\section*{Collapse of the ionic singlet excitation in stretched H$_2$}

When the bond of H$_2$ is stretched, the singlet excitation from the bonding to the antibonding orbital becomes the transfer of an electron from one atom to the other. Its energy tends to a finite value. Linear response with a bounded adiabatic kernel instead sends it to zero. This text derives both limits in one basis, and from them the kernel matrix element that would restore the finite energy.

\subsection*{1. Premises and conventions}

The nuclei are fixed at a distance $R$, and the electrons are nonrelativistic. Atomic units are used: lengths are in bohr, energies in hartree, and $\hbar=m_e=e=1$. The nuclear repulsion is the same in all electronic states at given $R$ and cancels in excitation energies.

The minimal basis has one hydrogen 1s function on each nucleus,
\begin{equation}
A=\frac{e^{-r_A}}{\sqrt{\pi}},\qquad B=\frac{e^{-r_B}}{\sqrt{\pi}},\qquad S=\int AB\,d^3r .
\end{equation}
Symmetry fixes the two orthonormal molecular orbitals:
\begin{equation}
g=\frac{A+B}{\sqrt{2(1+S)}},\qquad u=\frac{A-B}{\sqrt{2(1-S)}} .
\end{equation}
Here $g$ is even (bonding, $\sigma_g$) and $u$ is odd (antibonding, $\sigma_u$) under inversion through the midpoint. With $h=-\nabla^2/2-1/r_A-1/r_B$, write $h_g=\langle g|h|g\rangle$ and $h_u=\langle u|h|u\rangle$. Electron repulsion integrals are
\begin{equation}
(pq|rs)=\iint \frac{p(1)q(1)\,r(2)s(2)}{r_{12}}\,d^3r_1d^3r_2 ,
\end{equation}
and four of them occur between molecular orbitals:
\begin{equation}
J_{gg}=(gg|gg),\quad J_{uu}=(uu|uu),\quad J=(gg|uu),\quad K=(gu|gu).
\end{equation}
$K$ is twice the electrostatic self-energy of the charge distribution $gu$, so $K>0$.

The reference state is a closed shell: both electrons occupy $g$ with opposite spins. In a singlet response they share one time-dependent orbital $\varphi(t)$, with density $n=2|\varphi|^2$.

\subsection*{2. One response equation for both theories}

In time-dependent density functional theory the shared orbital obeys
\begin{equation}
i\,\partial_t\varphi=\left(h+v[n]\right)\varphi ,
\end{equation}
where $v$ contains the Hartree, exchange and correlation potentials. Its first-order change defines the kernel $f=\delta v/\delta n$.

Time-dependent Hartree--Fock theory (TDHF) has the same form here. The two electrons produce the Hartree potential $2w$, with $w(\mathbf r)=\int|\varphi(\mathbf r')|^2/|\mathbf r-\mathbf r'|\,d^3r'$. The exchange operator acting on $\varphi$ itself gives $w\varphi$, which is subtracted. What remains is the local potential $v=2w-w=w$, that is, half the Hartree potential of $n$. Its kernel is $f=1/(2|\mathbf r-\mathbf r'|)$.

Now disturb the ground state slightly within the basis:
\begin{equation}
\varphi=e^{-i\varepsilon t}\,[\,g+c(t)\,u\,],\qquad |c|\ll1 ,
\end{equation}
where $\varepsilon$ is the ground-state orbital energy. To first order the density changes by
\begin{equation}
\delta n=2\,gu\,(c+c^*) .
\end{equation}
This is odd, so $\delta v$ is odd as well, $\langle g|\delta v|g\rangle=0$, and the coefficient of $g$ is unchanged to first order. Take an oscillation $c=a\,e^{-i\omega t}+b^*e^{i\omega t}$ and define the kernel matrix element
\begin{equation}
M(\omega)=\iint g u(\mathbf r)\,f(\mathbf r,\mathbf r',\omega)\,g u(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
For an adiabatic kernel $M$ does not depend on $\omega$. Let $\omega_s$ be the difference between the expectation values of $h+v$ in $u$ and in $g$, with $v$ taken at the ground-state density. Projecting the orbital equation on $u$ and separating the two frequencies gives
\begin{align}
\omega a&=\omega_s a+2M(a+b),\\
-\omega b&=\omega_s b+2M(a+b).
\end{align}
The difference of the two lines is $\omega(a+b)=\omega_s(a-b)$. Their sum is $\omega(a-b)=(\omega_s+4M)(a+b)$. Eliminating $a-b$ yields
\begin{equation}
\omega^2=\omega_s^2+4\,\omega_s M(\omega). \label{pole}
\end{equation}

\subsection*{3. The TDHF formula}

In TDHF the kernel is half the Coulomb interaction, so $M=K/2$. The local potential $w$ of the ground state has expectation value $J_{gg}$ in $g$ and $J$ in $u$. The gap is therefore
\begin{equation}
\Delta\equiv\omega_s=h_u-h_g+J-J_{gg}. \label{gap}
\end{equation}
The Hartree--Fock orbital energies are $\varepsilon_g=h_g+J_{gg}$ and $\varepsilon_u=h_u+2\cdot J-K$. The empty orbital sees both electrons of $g$, and exchange acts on it with $K$. With $\Delta\varepsilon=\varepsilon_u-\varepsilon_g$ this means
\begin{equation}
\Delta=\Delta\varepsilon-J+K .
\end{equation}
Inserting $\omega_s=\Delta$ and $M=K/2$ into Eq.~(\ref{pole}) gives
\begin{equation}
\omega^2=\Delta(\Delta+2\cdot K)=(\Delta\varepsilon-J+K)(\Delta\varepsilon-J+3\cdot K). \label{tdhf}
\end{equation}
The first factor is the gap of the local potential. The question is now how it depends on $R$.

\subsection*{4. The integrals}

Let $U=(AA|AA)$, $V=(AA|BB)$, $L=(AA|AB)$ and $X=(AB|AB)$. Inserting the definitions of $g$ and $u$ gives
\begin{align}
J_{gg}&=\frac{U+V+2X+4L}{2(1+S)^2}, & J_{uu}&=\frac{U+V+2X-4L}{2(1-S)^2},\\
J&=\frac{U+V-2X}{2(1-S^2)}, & K&=\frac{U-V}{2(1-S^2)}. \label{K}
\end{align}
The one-electron elements are $h_g=(h_{AA}+h_{AB})/(1+S)$ and $h_u=(h_{AA}-h_{AB})/(1-S)$. Since $A$ and $B$ are eigenfunctions of their own atoms with energy $-1/2$,
\begin{align}
h_{AA}&=-\tfrac12-\tfrac1R+e^{-2R}\left(1+\tfrac1R\right),\\
h_{AB}&=-\tfrac S2-e^{-R}(1+R),\qquad S=e^{-R}\left(1+R+\tfrac{R^2}{3}\right).
\end{align}

The density $A^2$ has the potential $1/r_A-e^{-2r_A}(1+1/r_A)$. Integrating it over $A^2$, $B^2$ and $AB$ gives
\begin{align}
U&=\tfrac58,\qquad V=\tfrac1R-e^{-2R}\left(\tfrac1R+\tfrac{11}8+\tfrac{3R}4+\tfrac{R^2}6\right),\\
L&=e^{-R}\left(R+\tfrac18+\tfrac5{16R}\right)-e^{-3R}\left(\tfrac18+\tfrac5{16R}\right).
\end{align}
These two-centre integrals are elementary in the coordinates $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, whose volume element, integrated over the azimuth, is $\pi R\,r_Ar_B\,d\xi\,d\eta$.

For $X$, the distribution $AB=e^{-R\xi}/\pi$ does not depend on $\eta$. The volume element is of second degree in $\eta$, so the Neumann expansion of $1/r_{12}$ contributes its terms of degree 0 and 2. One integration by parts leaves
\begin{equation}
X=\frac{R^5}{18}\int_1^\infty\frac{m(x)^2}{x^2-1}\left[1+\frac{4}{5(3x^2-1)^2}\right]dx,\quad m(x)=\int_1^x(3y^2-1)e^{-Ry}dy .
\end{equation}
With $S'=e^{R}(1-R+R^2/3)$, Euler's constant $\gamma$ and the exponential integral Ei, its closed form is
\begin{multline}
X=\frac15\Big\{\frac6R\left[S^2(\gamma+\ln R)+S'^2\,\mathrm{Ei}(-4R)-2SS'\,\mathrm{Ei}(-2R)\right]\\
-e^{-2R}\left(-\tfrac{25}8+\tfrac{23R}4+3R^2+\tfrac{R^3}3\right)\Big\}.
\end{multline}
It is of order $e^{-2R}$ times powers and logarithms of $R$.

\subsection*{5. The gap closes exponentially}

Expand Eq.~(\ref{gap}) to first order in $e^{-R}$. The one-electron part is
\begin{equation}
h_u-h_g=\frac{2(Sh_{AA}-h_{AB})}{1-S^2}\simeq 2e^{-R}\left(\frac{2R}3-\frac1R\right),
\end{equation}
and the repulsion part is
\begin{equation}
J-J_{gg}\simeq (U+V)S-2L\simeq\left(\frac58+\frac1R\right)S-2e^{-R}\left(R+\frac18+\frac5{16R}\right).
\end{equation}
Adding them and collecting powers of $R$ gives
\begin{equation}
\Delta\simeq e^{-R}\left(\frac{5R^2}{24}+\frac{7R}{24}+\frac{11}8-\frac{13}{8R}\right). \label{asy}
\end{equation}
The gap thus has the form $\omega_s=C(R)e^{-\kappa R}$ with algebraic $C(R)$ and $\kappa=1$.

The Hartree--Fock orbital energy difference behaves differently. From Eq.~(\ref{K}),
\begin{equation}
\Delta\varepsilon=\Delta+J-K=\Delta+\frac{V-X}{1-S^2}\longrightarrow\frac1R .
\end{equation}
It decays algebraically. The exponential decay appears in the combination $\Delta\varepsilon-J+K$, where the $1/R$ cancels.

\subsection*{6. The response energy collapses}

Equation~(\ref{K}) gives $2\cdot K\to U-1/R$, which stays finite and tends to $5/8$. Equation~(\ref{tdhf}) can be written
\begin{equation}
\omega=\sqrt{2\Delta K}\,\sqrt{1+\frac{\Delta}{2\cdot K}} .
\end{equation}
The second root tends to 1, so $\omega$ falls as $\sqrt{2\Delta K}$, that is, as $e^{-R/2}$ times a power of $R$.

The same step applies to any adiabatic kernel whose $M$ tends to a finite positive value while $\omega_s=C(R)e^{-\kappa R}$. Equation~(\ref{pole}) then gives
\begin{equation}
\omega\simeq2\sqrt{M\omega_s}\longrightarrow0 .
\end{equation}
A finite $M$ cannot prevent the collapse, because it enters multiplied by the vanishing gap.

\subsection*{7. The ionic energy in the same basis}

The two-electron Hamiltonian can be diagonalised completely in this basis. There is one odd singlet, with both orbitals singly occupied:
\begin{equation}
\Psi_u=\frac{g(1)u(2)+u(1)g(2)}{\sqrt2}\;\propto\;A(1)A(2)-B(1)B(2).
\end{equation}
Both electrons sit on the same atom in each term, so the state is ionic. Its energy is $E_u=h_g+h_u+J+K$.

The even singlets are built from the configurations $g^2$ and $u^2$, with energies $2\cdot h_g+J_{gg}$ and $2\cdot h_u+J_{uu}$ and coupling $K$. Let
\begin{equation}
D=h_u-h_g+\tfrac12(J_{uu}-J_{gg}).
\end{equation}
The lower eigenvalue of this two-by-two problem is the ground-state energy
\begin{equation}
E_0=h_g+h_u+\tfrac12(J_{gg}+J_{uu})-\sqrt{D^2+K^2}.
\end{equation}
Subtraction gives the excitation energy
\begin{equation}
\omega_{\mathrm{ion}}=J+K-\tfrac12(J_{gg}+J_{uu})+\sqrt{D^2+K^2}. \label{ion}
\end{equation}

At large $R$, $D$ is of order $e^{-R}$ times powers of $R$. In $J-(J_{gg}+J_{uu})/2$ the terms of first order in $S$ and $L$ cancel. What survives is
\begin{equation}
\omega_{\mathrm{ion}}\longrightarrow 2\cdot K\longrightarrow U-\frac1R .
\end{equation}

To read $U$ as an atomic quantity, compute the ionisation energy $I$ and electron affinity $A_{\mathrm e}$ of one atom in the same basis. The atom has energy $-1/2$ and the anion $-1+U$. Hence $I=1/2$, $A_{\mathrm e}=1/2-U$ and $I-A_{\mathrm e}=U$, so that
\begin{equation}
\omega_{\mathrm{ion}}\longrightarrow I-A_{\mathrm e}-\frac1R .
\end{equation}
Removing the electron costs $I$, attaching it to the other atom returns $A_{\mathrm e}$, and the two ions attract with energy $-1/R$.

\subsection*{8. The matrix element that is needed}

Require Eq.~(\ref{pole}) to give $\omega_{\mathrm{ion}}$ for a given gap $\omega_s$. Solving for the matrix element at that frequency gives
\begin{equation}
M_{\mathrm{req}}=\frac{\omega_{\mathrm{ion}}^2-\omega_s^2}{4\omega_s}. \label{req}
\end{equation}
With $\omega_s=C(R)e^{-\kappa R}$ the second term in the numerator vanishes, and
\begin{equation}
M_{\mathrm{req}}\simeq\frac{(I-A_{\mathrm e}-1/R)^2}{4\,\omega_s}\;\propto\;\frac{e^{\kappa R}}{C(R)} .
\end{equation}
The matrix element must diverge as the inverse of the gap. The product $\omega_sM_{\mathrm{req}}$ then stays finite, and so does the excitation energy.

\subsection*{9. Numerical illustration}

The formulas above are evaluated at four distances, with $\omega_s=\Delta$ from Eq.~(\ref{gap}), $\omega$ from Eq.~(\ref{tdhf}), $\omega_{\mathrm{ion}}$ from Eq.~(\ref{ion}) and $M_{\mathrm{req}}$ from Eq.~(\ref{req}). Distances are in bohr and all energies in eV.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$R$ & $\Delta$ & $\omega$ (TDHF) & $\omega_{\mathrm{ion}}$ & $K/2$ & $M_{\mathrm{req}}$\\
\hline
4 & 2.72 & 6.03 & 11.2 & 2.66 & 10.9\\
6 & 0.687 & 3.01 & 12.5 & 3.13 & 56.9\\
8 & 0.153 & 1.45 & 13.6 & 3.40 & 303\\
10 & 0.0308 & 0.664 & 14.3 & 3.57 & 1660\\
\hline
\end{tabular}
\end{center}

From row to row the TDHF energy falls while the ionic energy rises. At $R=10$ bohr the limit $I-A_{\mathrm e}-1/R$ is 14.3 eV and the full diagonalisation gives 14.3 eV, whereas TDHF gives 0.664 eV. To close this difference, the matrix element would have to be 464 times its TDHF value $K/2$.

The two excitation energies lie close together at short distance and separate as the bond is stretched: the ionic energy stays finite, while the TDHF energy collapses with the gap, at large $R$ about half as steeply on the logarithmic scale. Plotted against $R$ are $\omega_{\mathrm{ion}}$, the TDHF energy $\omega$ and the gap $\Delta$, all in the same minimal basis.

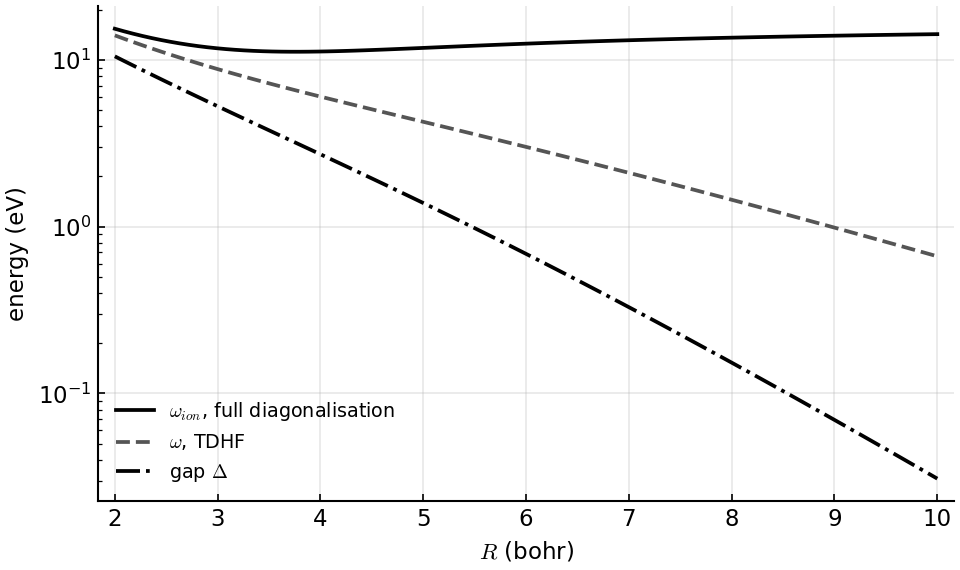

